Time correlation of equilibrium step fluctuations

A nearly straight step runs along y, and x(y,t) is its displacement. The upper terrace lies at smaller x, so an atom added to the edge moves it towards larger x. To second order in the slope, the energy above that of the straight step is

H = (B/2) ∫ (∂x/∂y)² dy,

where B is the stiffness, an energy per length. The step is isolated, in equilibrium at temperature T, and periodic over a length L that is later taken to infinity. Its modes are defined by

x(y,t) = Σ_q x_q(t) exp(iqy), q = 2πm/L with integer m.

The mean position is set to zero, which removes q = 0. Angle brackets denote equilibrium averages. The goal is G(t) = ⟨[x(y,t) − x(y,0)]²⟩ for t > 0.

PROBLEM 1. How large is a mode?

Find ⟨|x_q|²⟩.

Pause and predict: bending the step on a short scale costs more energy than bending it on a long scale. Which power of q should appear?

Solution. Since x is real, x_−q is the complex conjugate of x_q. Write x_q = u + iv. The pair q and −q then contributes the displacement 2u cos(qy) − 2v sin(qy). Inserting it into H and integrating over L gives the energy

H_pair = B L q² (u² + v²).

Cross terms between different pairs integrate to zero. Each of u and v is an independent quadratic coordinate, so classical equipartition gives each an energy kT/2:

⟨u²⟩ = ⟨v²⟩ = kT/(2BLq²).

Adding the two,

⟨|x_q|²⟩ = kT/(BLq²).

The power is −2: long waves have the large amplitudes.

PROBLEM 2. How does one mode forget its past?

Let each mode obey dx_q/dt = −r x_q + η_q, with r = M|q|ⁿ and M > 0. The thermal noise η_q has zero mean, is uncorrelated with earlier displacements, and maintains the equilibrium of Problem 1. Find ⟨|x_q(t) − x_q(0)|²⟩.

Pause and predict: what must this quantity become when t is much longer than 1/r?

Solution. Multiply the equation of motion by the complex conjugate of x_q(0) and average. The noise term vanishes, so the correlation C(t) = ⟨x_q(t) x_q*(0)⟩ obeys dC/dt = −rC. Hence

C(t) = ⟨|x_q|²⟩ exp(−rt).

Now expand the squared difference. In equilibrium the two squared terms have equal averages, and the two cross terms contribute −2C(t):

⟨|x_q(t) − x_q(0)|²⟩ = 2⟨|x_q|²⟩ [1 − exp(−rt)].

At long times this tends to 2⟨|x_q|²⟩, the sum of two independent variances.

PROBLEM 3. From modes to a point on the step

Write G(t) as an integral over q.

Pause and predict: the amplitude 1/q² diverges at small q. What could keep the integral finite?

Solution. Translation invariance along y makes modes of different q uncorrelated, so their contributions add:

G(t) = Σ_q [2kT/(BLq²)] [1 − exp(−M|q|ⁿt)].

For L → ∞ the sum becomes (L/2π) ∫ dq. The integrand is even in q, which gives

G(t) = (2kT/(πB)) ∫₀^∞ [1 − exp(−Mqⁿt)]/q² dq.

At small q the bracket is approximately Mtqⁿ, so the integrand behaves as Mtqⁿ⁻². This is integrable at q = 0 if and only if n > 1. At large q the integrand falls as 1/q² and the integral converges. Slow relaxation of the long waves is what keeps G finite.

PROBLEM 4. The power of time

Evaluate the integral for n > 1.

Pause and predict: substitute q = s/(Mt)^(1/n). Which power of t comes out before any integration is done?

Solution. The substitution turns dq/q² into (Mt)^(1/n) ds/s², so the time dependence is t^(1/n). The remaining number is

J = ∫₀^∞ [1 − exp(−sⁿ)]/s² ds.

Integrate by parts, using −1/s as the integral of 1/s². The boundary term −[1 − exp(−sⁿ)]/s vanishes at infinity, and at s → 0 it vanishes as sⁿ⁻¹ because n > 1. What remains is

J = ∫₀^∞ n sⁿ⁻² exp(−sⁿ) ds.

With w = sⁿ this becomes

J = ∫₀^∞ w^(−1/n) exp(−w) dw = Γ(1 − 1/n).

Therefore

G(t) = (2kT/(πB)) Γ(1 − 1/n) (Mt)^(1/n).

M has the unit lengthⁿ/time, so (Mt)^(1/n) is a length. So is kT/B, and G is an area.

PROBLEM 5. Three routes for atoms, three exponents

Find n and M when the slow process is (a) attachment at the edge, (b) diffusion on the terraces, (c) diffusion along the edge.

Pause and predict: conservation of atoms along the edge adds derivatives with respect to y. Which route should have the largest n?

Solution. Let Ω be the area per atom. Adding one atom changes H by

μ = Ω δH/δx = −ΩB ∂²x/∂y².

For a mode this is μ_q = ΩBq²x_q. The rates below are linear in μ/kT and describe the mean motion, without noise.

(a) Attachment. The terraces act as a reservoir at μ = 0. The edge exchanges κ atoms per length and time with them, and its net gain is −κμ/kT. Then ∂x/∂t = −Ωκμ/kT, so

n = 2, M = Ω²κB/kT.

(b) Terrace diffusion. Exchange at the edge is fast, and both terraces extend far from the step. The adatom density at the edge is c₀(1 + μ/kT), where c₀ is the density beside a straight step. On the terraces it obeys the steady diffusion equation with diffusion coefficient D. At distance z from the step, the disturbance of a mode decays as exp(−|q|z). Each side therefore supplies the flux −D|q|c₀μ_q/kT to the edge. Two sides give dx_q/dt = −2ΩDc₀|q|μ_q/kT, so

n = 3, M = 2Ω²Dc₀B/kT.

(c) Edge diffusion. There are ρ mobile atoms per length of edge, with diffusion coefficient D_e. Their current is j = −(ρD_e/kT) ∂μ/∂y, and conservation requires ∂x/∂t = −Ω ∂j/∂y. Thus ∂x/∂t = −(Ω²ρD_eB/kT) ∂⁴x/∂y⁴, so

n = 4, M = Ω²ρD_eB/kT.

Problem 4 now gives G ∝ t^(1/2), t^(1/3) and t^(1/4) for the three routes in turn.

PROBLEM 6. A model of a Cu(001) step with edge diffusion

Represent a step on Cu(001) at 320 K by a square-lattice model with these assumed parameters:

Atomic spacing: a = 0.25 nm, with Ω = a²
Stiffness: B = 2 eV/nm
Mobile edge atoms: ρ = 0.01 per nm
Edge diffusion coefficient: D_e = 10⁷ nm²/s

Find G after 1 s, 16 s and 256 s. Then bound the error made by integrating beyond the lattice cutoff |q| = π/a.

Pause and predict: each time is 2⁴ times the one before it. By what factor does G grow from one to the next?

Solution. Route (c) applies, so n = 4. The ratio kT/B is 0.0138 nm, and

M = Ω²ρD_eB/kT = 2.83 × 10⁴ nm⁴/s.

The result of Problem 4 becomes

G(t) = (2kT/(πB)) Γ(3/4) (Mt)^(1/4).

Its values, with the root-mean-square displacement √G, are:

t = 1 s: G = 0.140 nm², √G = 0.374 nm
t = 16 s: G = 0.279 nm², √G = 0.528 nm
t = 256 s: G = 0.558 nm², √G = 0.747 nm

G doubles at each stage, because (2⁴)^(1/4) = 2.

The plot below shows the integrand (2kT/(πB)) [1 − exp(−Mq⁴t)]/q² at the three times, together with its limit for t → ∞, for T = 320 K and the model parameters listed above. At large q the curves join the limit 1/q², while at small q the modes have barely relaxed and the integrand falls as q². From one time to the next the maximum moves to half the wave number, as ever longer waves contribute to G.

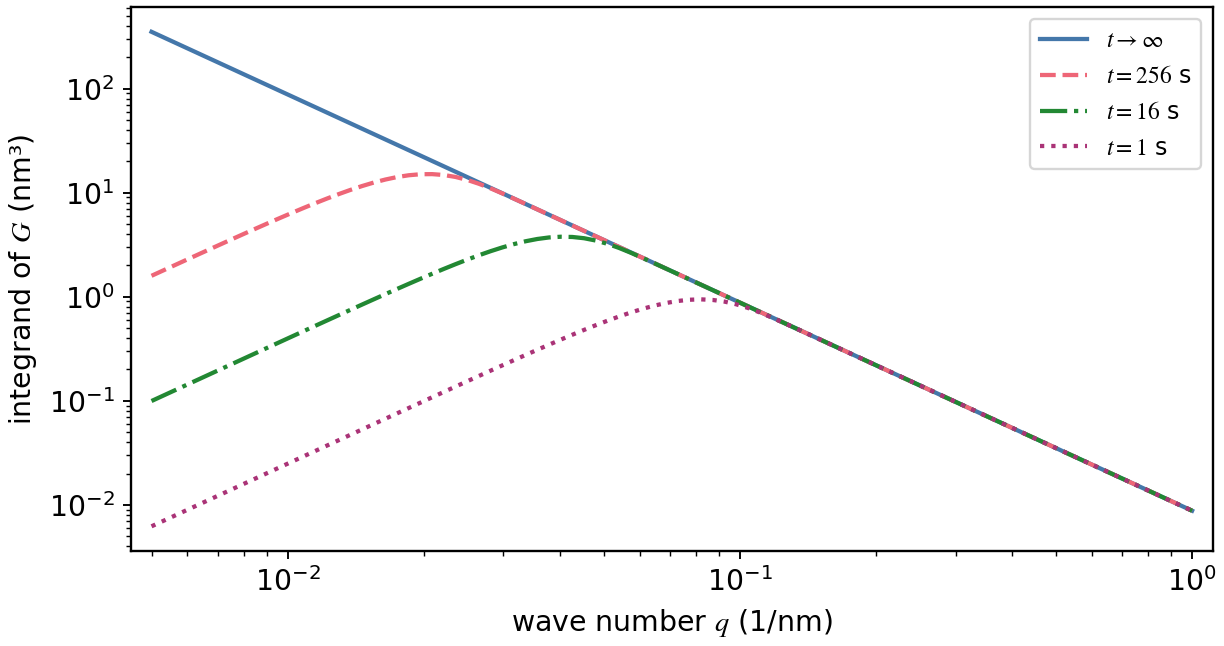

Now the cutoff. Beyond q = π/a the bracket 1 − exp(−Mq⁴t) is at most 1, so the excess area is at most

(2kT/(πB)) ∫ from π/a to ∞ of dq/q² = 2kTa/(π²B).

This is 6.98 × 10⁻⁴ nm², or 0.50 % of G at 1 s. The bound does not depend on time while G grows, so its share falls as t^(−1/4).

The mode sum of Problem 3 checks both the prefactor and the cutoff. For a periodic model step of assumed length 300 nm, summing all modes with 0 < |q| ≤ π/a gives G = 0.1389 nm² at 1 s. The integral gives 0.1395 nm².

One last prediction: if the stiffness doubles while ρD_e stays fixed, does G halve?

It does not, because a stiffer step also relaxes faster. Inserting M gives

G(t) = (2Γ(3/4)/π) (kT/B)^(3/4) (Ω²ρD_e t)^(1/4).

Doubling B therefore multiplies G by 2^(−3/4), which is 0.595.